\section*{Evanescent transmission through a gas film: a two-mode model}

\subsection*{1. Setting and conventions}

A plane wave of vacuum wavelength $\lambda=193$ nm crosses a flat nitrogen film of thickness $g=50$ nm in water. The model replaces the water by a lossless liquid of assumed index $n=1.44$ and the nitrogen by a lossless gas of assumed index 1. Both media are nonmagnetic, the liquid fills both half-spaces, and the film is laterally unbounded.

The film occupies $|z|<g/2$, and the plane of incidence is $xz$. TE light has its electric field along $y$. With the time factor $e^{-i\omega t}$ and $k_0=2\pi/\lambda$,
\begin{equation}
E_y(x,z)=f(z)\,e^{ik_0sx},\qquad s=n\sin\theta=1.35,
\end{equation}
where $\theta$ is the angle to the film normal in the liquid. The range treated is $1<s<n$. Define the real positive quantities
\begin{equation}
q=k_0\sqrt{n^2-s^2},\qquad \kappa=k_0\sqrt{s^2-1}.
\end{equation}
The wave equation reads $f''=-q^2f$ in the liquid and $f''=\kappa^2f$ in the gas. Continuity of the tangential electric and magnetic fields makes $f$ and $f'$ continuous at both faces.

\subsection*{2. The two modes}

The film equation is of second order, so two functions span its solutions. Mirror symmetry about $z=0$ suggests one even and one odd function:
\begin{equation}
f_e=a\cosh\kappa z,\qquad f_o=b\sinh\kappa z .
\end{equation}
Their logarithmic derivatives at $z=g/2$ are
\begin{equation}
L_e=\kappa\tanh\frac{\kappa g}{2},\qquad
L_o=\kappa\coth\frac{\kappa g}{2}.
\end{equation}
For $z>g/2$, each mode joins a unit incoming wave and a reflected wave,
\begin{equation}
f_j=e^{-iq(z-g/2)}+r_j\,e^{iq(z-g/2)},\qquad j=e,o.
\end{equation}
The field for $z<-g/2$ follows by parity. Matching $f'/f$ gives
\begin{equation}
-iq\,\frac{1-r_j}{1+r_j}=L_j
\quad\Longrightarrow\quad
r_j=-\frac{L_j+iq}{L_j-iq}=-e^{2i\alpha_j},\qquad
\alpha_j=\arctan\frac{q}{L_j}.
\end{equation}
Since $L_j$ is real, $|r_j|=1$: each mode returns all the power that it receives.

\subsection*{3. Light from one side}

The combination $f=(f_e-f_o)/2$ has incoming amplitude 1 on the left and 0 on the right. Its outgoing amplitude on the right, referred to the exit face, is
\begin{equation}
t=\frac{r_e-r_o}{2}=-i\,e^{i(\alpha_e+\alpha_o)}\sin(\alpha_e-\alpha_o).
\end{equation}
The liquid is the same on both sides, so the ratio of the normal energy fluxes is
\begin{equation}
T=|t|^2=\sin^2(\alpha_e-\alpha_o).
\end{equation}
The reflected amplitude is $r=(r_e+r_o)/2$, and $|r|^2+|t|^2=(|r_e|^2+|r_o|^2)/2=1$.

Neither mode can be dropped. A single parity mode has equal incoming power on both sides, whereas illumination from one side requires both.

\subsection*{4. Closed form}

The half-angle functions obey
\begin{equation}
L_eL_o=\kappa^2,\qquad L_o-L_e=\frac{2\kappa}{\sinh\kappa g}.
\end{equation}
The subtraction formula for the tangent then gives
\begin{equation}
\tan(\alpha_e-\alpha_o)=\frac{q(L_o-L_e)}{q^2+L_eL_o}
=\frac{2q\kappa}{(q^2+\kappa^2)\sinh\kappa g}.
\end{equation}
Insert this in $\sin^2\Delta=1/(1+\cot^2\Delta)$ and use $q^2+\kappa^2=k_0^2(n^2-1)$:
\begin{equation}
\boxed{\;T=\left[1+\frac{(n^2-1)^2\,\sinh^2\!\left(k_0g\sqrt{s^2-1}\right)}
{4\,(n^2-s^2)(s^2-1)}\right]^{-1}\;}
\end{equation}

\subsection*{5. How evanescent modes carry power}

The normal energy flux is proportional to $\mathrm{Im}(f^*f')$. For real $\kappa$, each parity mode alone has zero flux, because $f_j^*f_j'$ is real. In the combination $(f_e-f_o)/2$ the cross terms remain:
\begin{equation}
\mathrm{Im}(f^*f')=-\frac{\kappa}{4}\,\mathrm{Im}(a^*b)=qT,
\end{equation}
\begin{equation}
a=\frac{1+r_e}{\cosh(\kappa g/2)},\qquad
b=\frac{1+r_o}{\sinh(\kappa g/2)}.
\end{equation}
The flux is independent of $z$ since $\cosh^2\kappa z-\sinh^2\kappa z=1$. Power crosses the gas through the phase difference between the two modes.

\subsection*{6. Numbers}

For the model film, $q/k_0=0.501$, $\kappa/k_0=0.907$ and $\kappa g=1.48$. The two phases are
\begin{equation}
\alpha_e=0.7215\ \mathrm{rad},\qquad
\alpha_o=0.3340\ \mathrm{rad}.
\end{equation}
Hence $T=\sin^2(\alpha_e-\alpha_o)=0.143$, and the reflected fraction is $1-T=0.857$.

Setting $T=1/2$ in the closed form gives the half-transmission thickness
\begin{equation}
g_{1/2}=\frac{1}{\kappa}\,\mathrm{arsinh}\frac{2q\kappa}{q^2+\kappa^2}
=26.0\ \mathrm{nm}.
\end{equation}

\subsection*{7. Comparison with general matching}

The same problem can be solved without parity. Behind the film put $f=t\,e^{iq(z-g/2)}$. Continuity at the exit face fixes the film field:
\begin{equation}
f(z)=t\left[\cosh\kappa(z-g/2)+\frac{iq}{\kappa}\sinh\kappa(z-g/2)\right].
\end{equation}
At the entrance face, the incoming amplitude is $[f+f'/(iq)]/2$. Setting it to 1 gives
\begin{equation}
\frac1t=\cosh\kappa g+\frac{i}{2}\left(\frac{\kappa}{q}-\frac{q}{\kappa}\right)\sinh\kappa g .
\end{equation}
The squared modulus is
\begin{equation}
\frac1T=1+\frac14\left(\frac{\kappa}{q}+\frac{q}{\kappa}\right)^2\sinh^2\kappa g,
\end{equation}
which is the boxed result. The numerical comparison is:

\begin{center}
\begin{tabular}{ll}
Route & $T$\\ \hline
Phases of the two parity modes & 0.142825\\
Boxed formula & 0.142825\\
Linear system for all four amplitudes & 0.142825
\end{tabular}
\end{center}

The four amplitudes in the last row are the reflected wave, the two film exponentials and the transmitted wave.

\subsection*{8. Limits}

\textbf{Critical angle.} As $s\to1^+$, $\sinh(\kappa g)/\kappa\to g$, so
\begin{equation}
T\to\frac{1}{1+(n^2-1)(k_0g)^2/4}=0.584
\end{equation}
for the same film. This exceeds the value at $s=1.35$.

\textbf{Grazing incidence.} As $s\to n^-$, $q\to0$ while $\kappa$ stays finite, and $T\to0$ for $g>0$.

\textbf{Thick film.} As $\kappa g\to\infty$, $L_e$ and $L_o$ both approach $\kappa$. The phases coincide and
\begin{equation}
T\,e^{2\kappa g}\to\frac{16\,q^2\kappa^2}{(q^2+\kappa^2)^2}.
\end{equation}
Used at $g=50$ nm, this leading form gives $T=0.150$, against 0.143 from the full formula.

How thick must the film be before the leading form can replace the full formula? The plot shows both against $g$ on a logarithmic scale, with $s=1.35$, $n=1.44$ and $\lambda=193$ nm held fixed. At the half-transmission thickness of 26.0 nm the leading form is still visibly too high, and towards $g=0$ it even exceeds 1, but from about 50 nm onwards the two curves nearly coincide and fall exponentially.

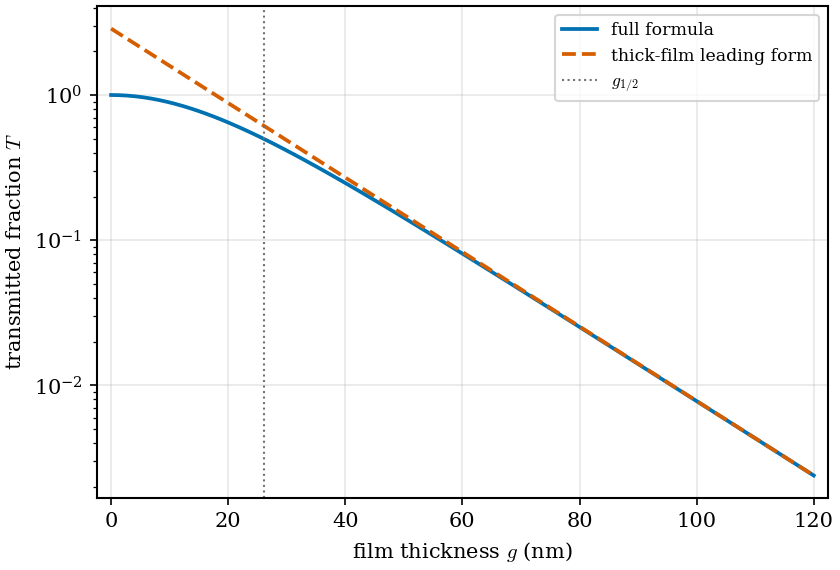

\textbf{Vanishing film.} As $g\to0$, $\alpha_e\to\pi/2$ and $\alpha_o\to0$, so $t\to1$.

\subsection*{9. Consequence for a two-beam image}

Let two TE waves with transverse indices $+s$ and $-s$ arrive in phase with unit amplitudes. Both $q$ and $\kappa$ depend on $s^2$, so both waves acquire the same $t$. In the liquid behind the film,
\begin{equation}
|E_y|^2=T\left|e^{ik_0sx}+e^{-ik_0sx}\right|^2=4T\cos^2(k_0sx).
\end{equation}
The period is $\lambda/(2s)=71.5$ nm. The minima stay at zero, so the fringe contrast remains 1, while the peak intensity falls to the fraction $T=0.143$ of its value without the film. In this model the gas film costs dose and leaves the contrast of the symmetric TE pair unchanged.